SOLUTION KEY: Blur from diffusion and capture of thermalised electrons in an EUV resist

QUESTION

An electron released by EUV absorption has thermalised at a point in a resist. It then diffuses until an acid generator captures it, and the capture produces an acid.

(a) Find the capture rate of one generator. [3]
(b) Find the equation for the mean electron density and the capture length L. [4]
(c) Find the normalised blur kernel K(r). [4]
(d) Find the modulation transfer function (MTF) for a line grating of pitch p. [4]
(e) Find when the field of the parent ion may be neglected. [6]
(f) Evaluate the result for a loading of 0.02 generators per nm³ and a pitch of 28 nm. [4]

PREMISES AND CONVENTIONS

P1. The resist is a homogeneous, unbounded medium. The electron starts at the origin at time zero and diffuses with constant coefficient D.
P2. The generators are immobile. Their centres are placed independently and uniformly at random with mean density n, which stays constant.
P3. Capture is diffusion-limited: the electron is captured when it first comes within the reaction radius R of a generator centre. The steps of its random walk are short compared with R.
P4. Capture is the only loss. Each capture gives one acid, located at the point of capture, and the acid does not move afterwards.
P5. R ≪ L, where L is the length found in part (b). On the scale of L, the generators are represented by a continuous sink.
P6. The parent ion exerts no force. Part (e) replaces this premise by a condition.

The pitch p is the full period of the grating, and q = 2π/p. The kernel is measured from the point of thermalisation.

(a) CAPTURE BY ONE GENERATOR

Let c(r,t) be the probability density of finding the electron, still free, at r at time t. Define its time integral

N(r) = ∫₀^∞ c(r,t) dt.

Between generators c obeys ∂c/∂t = D∇²c. Integrate this over all times at a point away from the origin. The left side gives c(∞) − c(0) = 0, because the electron is eventually captured and did not start at that point. Hence

∇²N = 0 between generators, away from the origin.

This holds without any assumption that the diffusion is stationary.

Consider one generator, and let s be the distance from its centre. Capture on first arrival requires N = 0 at s = R. For s ≫ R, but still s ≪ L, N approaches the mean value N̄ of the surroundings. The spherically symmetric solutions of Laplace's equation are a constant and 1/s, so the two conditions give

N(s) = N̄ (1 − R/s).

The probability that this generator captures the electron is the time-integrated inward flux through its reaction sphere:

4πR² D (dN/ds at s = R) = 4πR² D N̄/R = 4πDR N̄.

The rate constant is therefore k = 4πDR.

(b) MEAN DENSITY AND CAPTURE LENGTH

There are n generators per unit volume, so the capture probability per unit volume is

n · 4πDR N̄ = ν N̄, with ν = 4πDRn.

From here on, N denotes the mean value. Diffusion, capture and the unit source at the origin balance:

D∇²N − νN + δ(r) = 0.

Division by D shows that the equation contains one length:

L² = D/ν = 1/(4πRn), so L = (4πRn)^(−1/2).

D has cancelled. A faster electron reaches the generators sooner, but it covers the same distance before capture.

Role of P5. In part (a) the other generators were left out of the neighbourhood of the chosen one. Include them now as a continuous sink. The disturbance v = N − N̄ caused by the chosen generator then obeys ∇²v = v/L², with v = −N̄ at s = R and v → 0 far away. The solution is

v(s) = −N̄ (R/s) exp[−(s − R)/L].

Its slope at s = R is N̄(1/R + 1/L), so the capture probability becomes

4πDR N̄ (1 + R/L).

The relative correction is R/L, which P5 takes to be small. Since

(R/L)² = 4πR³n,

P5 limits the reaction radius that may be used at a given loading. The reaction spheres fill at most the fraction 4πR³n/3 = (R/L)²/3 of the volume, so starting points inside a sphere matter only at second order in R/L.

(c) THE BLUR KERNEL

Away from the origin, put N(r) = u(r)/r. For a spherically symmetric function ∇²N = (1/r) d²u/dr², hence

d²u/dr² = u/L².

The solutions are exp(−r/L) and exp(+r/L). The second grows without limit and is rejected, because the total capture probability ν∫N d³r must be finite. Thus

N(r) = A exp(−r/L)/r.

The unit source fixes A: the time-integrated outward flux through a small sphere about the origin must tend to 1. That flux is

−4πr² D dN/dr = 4πDA (1 + r/L) exp(−r/L) → 4πDA as r → 0.

So A = 1/(4πD). The probability density of capture is K = νN, and with ν = D/L²

K(r) = exp(−r/L)/(4πL² r).

Normalisation:

∫₀^∞ 4πr² K dr = (1/L²) ∫₀^∞ r exp(−r/L) dr = 1.

Every electron is captured once, as P4 requires. The mean square distance is

⟨r²⟩ = (1/L²) ∫₀^∞ r³ exp(−r/L) dr = 6L²,

so the root-mean-square distance from thermalisation to capture is √6 L.

(d) TRANSFER FUNCTION FOR A GRATING

Let the density of thermalisation points vary along x alone:

S(x) = S₀ [1 + m cos(qx)].

Only the x component of each displacement then matters. Its distribution ℓ(x) follows by integrating K over the plane at fixed x. With ρ the distance from the x axis, r² = x² + ρ², so ρ dρ = r dr and

ℓ(x) = ∫₀^∞ 2πρ K dρ = (1/(2L²)) ∫ exp(−r/L) dr, with r from |x| to ∞.

This gives

ℓ(x) = exp(−|x|/L)/(2L).

The acid density is the convolution of S with ℓ. Write cos[q(x − ξ)] = cos(qx) cos(qξ) + sin(qx) sin(qξ). The sine term integrates to zero because ℓ is even. Therefore

acid density = S₀ [1 + m M cos(qx)], with M = ∫ ℓ(ξ) cos(qξ) dξ over all ξ.

By symmetry,

M = (1/L) ∫₀^∞ exp(−ξ/L) cos(qξ) dξ = (1/L) Re[1/(1/L − iq)] = (1/L) (1/L)/(1/L² + q²).

Multiplying numerator and denominator by L² gives

M = 1/[1 + (2πL/p)²].

Inserting L² = 1/(4πRn) gives the equivalent form

M = 1/[1 + π/(R n p²)].

The modulation is halved at p = 2πL.

(e) THE FIELD OF THE PARENT ION

Let the ion carry charge +e, and let the electron thermalise at distance r₀ from it in a medium of relative permittivity ε. The Onsager radius r_c is the distance at which the Coulomb energy equals kT in magnitude (k is here Boltzmann's constant):

r_c = e²/(4πε₀ε kT).

The attractive force at distance r is then kT r_c/r². By the Einstein relation the mobility is D/kT, so the drift speed towards the ion is D r_c/r².

Case 1: no generators. Let w(r) be the probability that an electron starting at r escapes to infinity. It obeys the backward diffusion equation

w″ + (2/r) w′ − (r_c/r²) w′ = 0.

Dividing by w′ and integrating once gives w′ = C r^(−2) exp(−r_c/r). Since the derivative of exp(−r_c/r) is (r_c/r²) exp(−r_c/r), a second integration gives

w = (C/r_c) exp(−r_c/r) + B.

Take the ion as an absorber of vanishing radius, so w → 0 as r → 0 and B = 0. At infinity w → 1, so C = r_c. Hence

w(r₀) = exp(−r_c/r₀).

At r₀ = r_c the escape probability is 1/e. Without generators, the field is therefore unimportant only for r₀ ≫ r_c, where 1 − w ≈ r_c/r₀.

Case 2: generators present. The electron now has to reach a generator, not infinity. Let L ≪ r₀, so that the force is treated as constant over the capture region. Let x point from the thermalisation point towards the ion, and put f = r_c/r₀². The balance of part (b) gains a drift term:

D∇²N − D f ∂N/∂x − νN + δ(r) = 0.

Integrate over all space. The derivative terms vanish because N decays exponentially, which leaves ν∫N d³r = 1. Next multiply by x and integrate. The Laplacian term and the source term give zero. Integration by parts turns the drift term into +D f ∫N d³r = D f/ν. Hence the mean displacement at capture is

⟨x⟩ = ν ∫ x N d³r = D f/ν = f L² = r_c L²/r₀².

The field may be neglected when this shift is small compared with L:

r_c L/r₀² = (r_c/r₀)(L/r₀) ≪ 1, together with L ≪ r₀.

If r₀ is equal to or above r_c, the product is at most L/r₀. A separation comparable to or above the Onsager radius is then sufficient, provided that L ≪ r₀. The reason is early capture, not a high escape probability.

Blur before thermalisation. K does not contain the displacement from ion to thermalisation point. Suppose that this displacement has the same length r₀ for all electrons and an isotropic direction. Its x component is r₀u with u uniform between −1 and 1, so it multiplies the modulation by

M₀ = ½ ∫ cos(q r₀ u) du from −1 to 1 = sin(q r₀)/(q r₀).

With the field neglected, the two displacements are independent. The transfer from ionisation points to acids is then the product M₀M.

(f) NUMERICAL ILLUSTRATION

Given: n = 0.02 nm⁻³, p = 28 nm and T = 300 K.

Check of P5. The model system is assigned an assumed reaction radius R = 0.5 nm. Requiring R/L < 1/5 means 4πR³n < 1/25, so with this R the loading must be below 0.0255 nm⁻³. The given loading meets this condition.

Capture length:
L = (4πRn)^(−1/2) = 2.82 nm, with R/L = 0.177.

Root-mean-square distance to capture:
√6 L = 6.91 nm.

Transfer function:
2πL/p = 0.633, so M = 1/[1 + (2πL/p)²] = 0.714.

The capture stage thus removes 28.6 % of the modulation at this pitch. Half of the modulation would be lost at a pitch of 2πL = 17.7 nm.

Check of the field. Assume a relative permittivity ε = 4 and a thermalisation distance r₀ = 15 nm. Then:

r_c = 13.9 nm, which is below r₀.
L/r₀ = 0.188.
Mean shift towards the ion: r_c L²/r₀² = 0.492 nm.
Shift relative to L: 0.175.

Both ratios are below one fifth, the same limit as for R/L, so the condition of part (e) is met to that extent for this model. The escape probability without generators would be 0.395, less than one half, although the field shifts the mean capture point by less than one fifth of L.

Scope of the result. For the same r₀, the earlier displacement contributes M₀ = −0.0661, and the product is M₀M = −0.0472. The negative sign means reversed contrast. The value M = 0.714 therefore describes the transfer from thermalisation points to acids; in this model the transfer from ionisation points to acids is dominated by the thermalisation distance.

The transfer from thermalisation points to acids, M, is compared with the transfer from ionisation points to acids, M₀M, as the pitch varies at fixed n = 0.02 nm⁻³, R = 0.5 nm and r₀ = 15 nm. As the pitch is reduced, M falls smoothly and stays positive, whereas M₀M crosses zero at p = 2r₀ = 30.0 nm and is negative at the smaller pitches shown, including the given one.

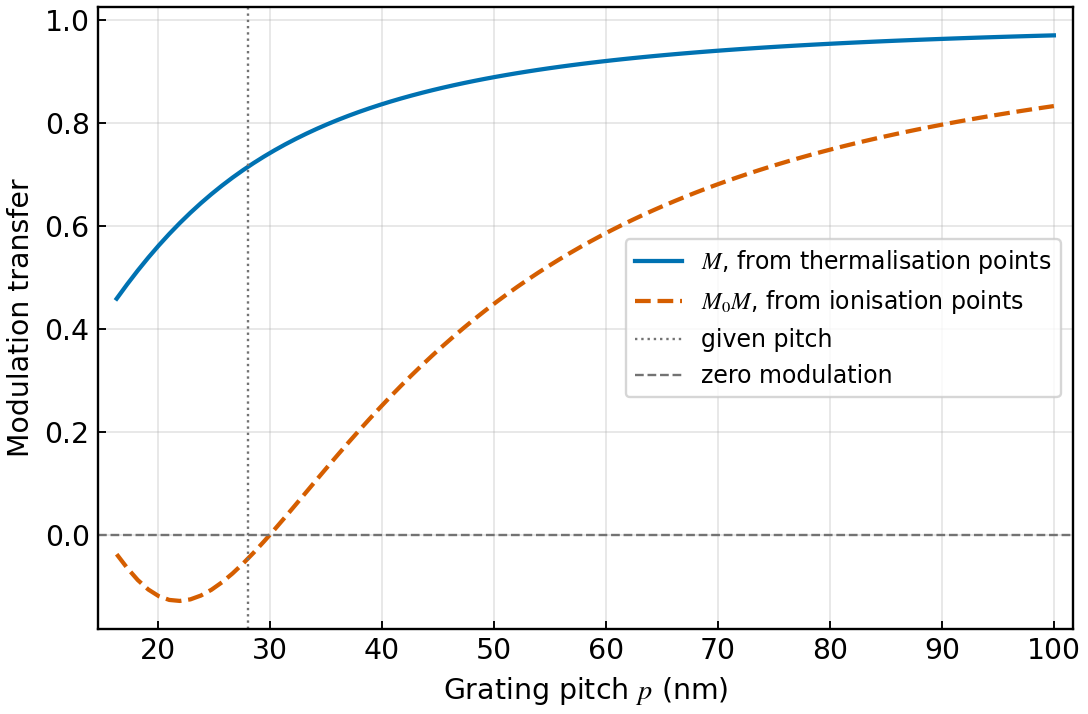

Answer: K(r) = exp(−r/L)/(4πL² r) with L = 2.82 nm, and M = 0.714 at a pitch of 28 nm.